\section{The frozen-profile assumption in the Brody--Flemings law}

\subsection{Cell, conventions and result}

A secondary dendrite arm is represented by a flat cell of length $h$. The arm centre lies at $x=0$, the middle of the liquid between two arms at $x=h$, and no solute crosses either plane. The solid occupies $0<x<x_i(t)$, and its fraction is $f=x_i/h$. The liquid is uniform with solute content $C_L$. The solid has the content $C_s(x,t)$, the two phases have equal and constant density, and local equilibrium holds at the interface with a constant partition coefficient $k$, so that $C_s(x_i,t)=kC_L$. The alloy content is $C_0$. Solute diffuses in the solid with a constant coefficient $D_s$. A single solid phase forms, and growth is parabolic,
\begin{equation}
f=\sqrt{t/t_f},\qquad a=\frac{D_s t_f}{h^2},
\label{eq:growth}
\end{equation}
where $t_f$ is the local solidification time and $a$ is the back-diffusion parameter. Under these premises and one more, the liquid follows the Brody--Flemings law
\begin{equation}
C_B(f)=C_0\,s^{(k-1)/(1-2ak)},\qquad s=1-(1-2ak)f .
\label{eq:bf}
\end{equation}
At $2ak=1$ the expression is read as its limit, $C_0\exp[(1-k)f]$. The additional premise is that solid, once formed, keeps its composition when the gradient at the interface is evaluated. It is called the frozen-profile assumption here.

\subsection{Where the assumption enters}

Let $u=x/h$ and $\tau=t/t_f$. Diffusion in the solid obeys
\begin{equation}
\frac{\partial C_s}{\partial\tau}=a\frac{\partial^2C_s}{\partial u^2},
\qquad \frac{\partial C_s}{\partial u}=0\ \text{ at } u=0 .
\label{eq:diff}
\end{equation}
Conservation of solute in the cell reads
\begin{equation}
\int_0^f C_s\,du+(1-f)C_L=C_0 .
\end{equation}
Its time derivative contains the integral of $\partial C_s/\partial\tau$ over the solid. By \eqref{eq:diff} this integral equals $aG$, where $G=\partial C_s/\partial u$ is taken on the solid side of the interface. Since $df/d\tau=1/(2f)$, multiplication by $2f$ gives
\begin{equation}
(1-k)C_L=(1-f)C_L'+2afG ,
\label{eq:balance}
\end{equation}
with a prime for $d/df$. This balance does not yet contain the frozen-profile assumption. It has two unknowns, $C_L$ and $G$, and a second relation must supply $G$.

The interface composition is known as a function of $f$, namely $kC_L(f)$. If each layer of solid kept the composition with which it froze, the profile in the solid would be $C_s(u)=kC_L(u)$, and its slope at the interface would be
\begin{equation}
G=kC_L' .
\label{eq:frozen}
\end{equation}
This is the step at which the assumption enters. Inserted in \eqref{eq:balance}, it yields $(1-k)C_L=sC_L'$, and integration from $C_L(0)=C_0$ gives \eqref{eq:bf}.

The step treats the solid in two ways. The balance lets solute move through the solid, while the gradient that drives this motion is taken from a solid in which nothing has moved. For $a=0$ there is no conflict, and \eqref{eq:bf} becomes the Scheil law $C_0(1-f)^{k-1}$. For $a=1/2$ the formula becomes the lever rule $C_0/[1-(1-k)f]$. The lever rule requires a uniform solid, hence $G=0$ at the interface, whereas \eqref{eq:frozen} assigns a nonzero slope whenever $k\neq0$ and $k\neq1$. The agreement at $a=1/2$ is therefore formal.

\subsection{First correction}

Follow the composition at the moving interface. The chain rule and \eqref{eq:diff} give
\begin{equation}
k\frac{dC_L}{d\tau}=G\frac{df}{d\tau}+a\left.\frac{\partial^2C_s}{\partial u^2}\right|_{u=f}.
\end{equation}
Division by $df/d\tau=1/(2f)$ leads to
\begin{equation}
G=kC_L'-2af\left.\frac{\partial^2C_s}{\partial u^2}\right|_{u=f}.
\label{eq:trace}
\end{equation}
The frozen-profile assumption drops the last term. To lowest order in $a$ the curvature in that term is the curvature of the frozen profile, $kC_L''$. Hence
\begin{equation}
G=kC_L'-2akfC_L''+O(a^2),
\label{eq:Gone}
\end{equation}
and the balance becomes
\begin{equation}
(1-k)C_L=sC_L'-4a^2kf^2C_L'' .
\label{eq:ode}
\end{equation}
The Brody--Flemings law is thus correct through first order in $a$ at fixed $f<1$. The first error is of second order, because the flux already carries one factor $a$ and the error of the gradient carries another.

The last term of \eqref{eq:ode} is a perturbation and is evaluated with $C_B$. Write $C_L=C_B(1+\varepsilon)$ with $\varepsilon(0)=0$. The terms of first order in $\varepsilon$ give
\begin{equation}
sC_B\,\varepsilon'=4a^2kf^2C_B'' .
\end{equation}
Two derivatives of \eqref{eq:bf} yield $C_B''=(1-k)(2-k-2ak)\,C_B/s^2$. Therefore
\begin{equation}
\varepsilon'=4a^2k(1-k)(2-k-2ak)\frac{f^2}{s^3},
\end{equation}
and integration gives the first correction,
\begin{equation}
\varepsilon=\frac{4a^2k(1-k)(2-k-2ak)}{(1-2ak)^3}
\left[\frac{1}{2s^2}-\frac{2}{s}+\frac32-\ln s\right].
\label{eq:eps}
\end{equation}
The bracket divided by $(1-2ak)^3$ is the integral of $f^2/s^3$ from zero, which is positive. The sign of $\varepsilon$ is therefore that of $(1-k)(2-k-2ak)$.

For $1<k<2-2ak$ the correction is negative, for the following reason. With $k>1$ the solid is richest at the arm centre, and solute diffuses outward through the solid to the interface and into the liquid. The profile is concave, so diffusion lowers the composition just behind the interface. By \eqref{eq:trace} the slope there is less steep than the frozen one. Less solute returns to the liquid, and the liquid is poorer than \eqref{eq:bf} states.

\subsection{Full solution of the same cell}

The size of the neglected orders follows from a solution without the frozen-profile assumption. Since $f=\sqrt{\tau}$, equation \eqref{eq:diff} has even solutions of the form $f^n\varphi_n(\eta)$ with $\eta=u/f$ and
\begin{equation}
a\varphi_n''+\tfrac12\eta\varphi_n'-\tfrac12n\varphi_n=0,\qquad
\varphi_n=M\!\left(-\tfrac n2,\tfrac12,-\tfrac{\eta^2}{4a}\right),
\label{eq:phi}
\end{equation}
where $M$ is Kummer's confluent hypergeometric function. Expand the liquid as $C_L=C_0\sum_n c_nf^n$ with $c_0=1$. The interface condition then fixes the solid as
\begin{equation}
C_s=kC_0\sum_n c_nf^n\frac{\varphi_n(\eta)}{\varphi_n(1)} .
\end{equation}
With $g_n=\varphi_n'(1)/\varphi_n(1)$, the balance \eqref{eq:balance} gives, power by power,
\begin{equation}
c_{n+1}=\frac{n+1-k-2ak\,g_n}{n+1}\,c_n .
\label{eq:rec}
\end{equation}
Differentiation of $\varphi_n$ and Kummer's transformation yield
\begin{equation}
g_n=\frac{n}{2a}\,
\frac{M\!\left(\frac{n+1}{2},\frac32,\frac1{4a}\right)}
     {M\!\left(\frac{n+1}{2},\frac12,\frac1{4a}\right)} .
\label{eq:gn}
\end{equation}

In this language the frozen-profile assumption is the replacement of $g_n$ by $n$. Division of \eqref{eq:phi} by $\varphi_n$ turns it into an equation for $g=\varphi_n'/\varphi_n$,
\begin{equation}
g=\frac n\eta-\frac{2a}{\eta}\,(g'+g^2),
\end{equation}
where the prime denotes $d/d\eta$. Repeated insertion, evaluated at $\eta=1$, gives
\begin{equation}
g_n=n-2an(n-1)+4a^2n(n-1)(2n-3)+O(a^3).
\label{eq:gexp}
\end{equation}
The second term reproduces \eqref{eq:Gone}, because $n(n-1)f^{n-1}$ is $f$ times the second derivative of $f^n$. The third term adds $4a^2k(2f^2C_L'''+fC_L'')$ to $G$. Evaluated with $C_B$, its ratio to the second term is
\begin{equation}
\rho(f)=-2a\left[1+\frac{2f(3-k-4ak)}{s}\right].
\label{eq:rho}
\end{equation}
At $f=1$ one has $s=2ak$, and for $a\to0$ equation \eqref{eq:eps} tends to $(1-k)(2-k)/(2k)$. For $k\neq1$ and $k\neq2$ this does not vanish with $a$, so the limits $a\to0$ and $f\to1$ cannot be exchanged.

The full solution also fixes the sign of the error. For $n\ge1$ the second derivative $\varphi_n''$ is $n/(2a)$ times the even solution of degree $n-2$, which Kummer's transformation shows to be positive. Equation \eqref{eq:phi} at $\eta=1$ then gives $g_n<n$, and \eqref{eq:gn} gives $g_n>0$. Let $1<k<2-2ak$. The factors in \eqref{eq:rec} with $n\ge1$ are then positive and smaller than one, so the series converges for $f<1$. They are larger than the factors obtained with $g_n=n$. Since $c_1=1-k$ is negative in both cases, each later coefficient is more negative in the full solution. The liquid is thus poorer than \eqref{eq:bf} for every $0<f<1$, in agreement with the sign of $\varepsilon$.

Finally, for $a\to\infty$ the function $\varphi_n$ tends to one on $0\le\eta\le1$. Integration of \eqref{eq:phi} over this interval then gives $2ag_n\to n$. Equation \eqref{eq:rec} becomes $c_{n+1}=(1-k)c_n$, whose sum is the lever rule. Without the frozen-profile assumption the lever rule is reached at infinite $a$, as rapid diffusion requires, and no longer at $a=1/2$.

\subsection{Size for antimony in a model Sn--5Sb joint}

The setting is a die-attach layer of tin with $C_0=5$ wt\% antimony. The joint is a model system: the partition coefficient is assumed to be $k=1.5$, and the diffusion coefficient of antimony in the solid is assumed to be $D_s=0.01$ $\mu$m$^2$/s. The solidification time is set to $t_f=100$ s and the half-arm length to $h=5$ $\mu$m. The results below belong to this model. The parameters give
\begin{equation}
a=0.0400,\qquad 2ak=0.120,\qquad 2-k-2ak=0.380,
\end{equation}
so the condition $1<k<2-2ak$ is met.

Table~\ref{tab:size} lists the liquid composition and its corrections. The column $\varepsilon$ is \eqref{eq:eps}. The column $\Delta$ is the relative deviation of the full solution from \eqref{eq:bf}, with the series summed through $f^{50}$. The interface solid has the same relative deviations, because its composition is $kC_L$.

\begin{table}[h]
\centering
\caption{Model Sn--5Sb joint: Scheil and Brody--Flemings liquid compositions, first correction $\varepsilon$ and full deviation $\Delta$.}
\label{tab:size}
\begin{tabular}{ccccc}
\hline
$f$ & Scheil (wt\%) & $C_B$ (wt\%) & $\varepsilon$ (\%) & $\Delta$ (\%)\\
\hline
0.5 & 3.54 & 3.60 & $-0.028$ & $-0.024$\\
0.8 & 2.24 & 2.50 & $-0.45$ & $-0.35$\\
0.9 & 1.58 & 2.05 & $-1.3$ & $-0.99$\\
\hline
\end{tabular}
\end{table}

At $f=0.8$ the full solution lowers the interface solid by $0.013$ wt\% antimony relative to the Brody--Flemings value. The passage from the Scheil law to \eqref{eq:bf} raises $C_L$ there by $12.0$\%. At both $f=0.8$ and $f=0.9$, the magnitude of $\varepsilon$ is less than a tenth of the relative change that back-diffusion itself makes.

In all three rows $\varepsilon$ has the sign of $\Delta$ and a larger magnitude, by less than a factor of two. The ratio \eqref{eq:rho} is $-0.26$ at $f=0.5$ and $-0.95$ at $f=0.9$. In the last row the next term of the gradient is thus not small compared with the first correction, and the deviation there must be read from $\Delta$.

The first correction $\varepsilon$ is compared with the full deviation $\Delta$ in the figure, as functions of the solid fraction at fixed $k=1.5$ and $a=0.0400$. The two curves are hardly distinguishable up to about $f=0.5$. Beyond that both fall steeply, and $\varepsilon$ increasingly overstates the magnitude of the deviation.

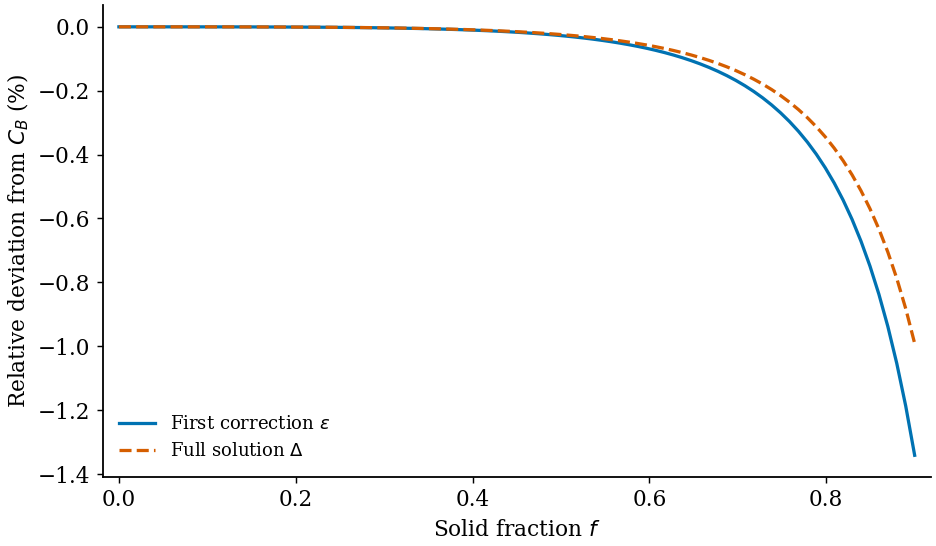

A smaller $a$ tests the coefficient in \eqref{eq:eps}. At $f=0.5$ the quotient $\Delta/\varepsilon$ is $0.876$ for the parameters above. When $t_f$ is divided by eight at fixed $h$, $a$ falls to $0.00500$ and the quotient becomes $0.971$. It moves towards one, as a first correction requires.

For this model joint, dropping the frozen-profile assumption makes the remaining liquid slightly poorer in antimony. At $f=0.8$ the change is $0.35$\% of the local liquid composition.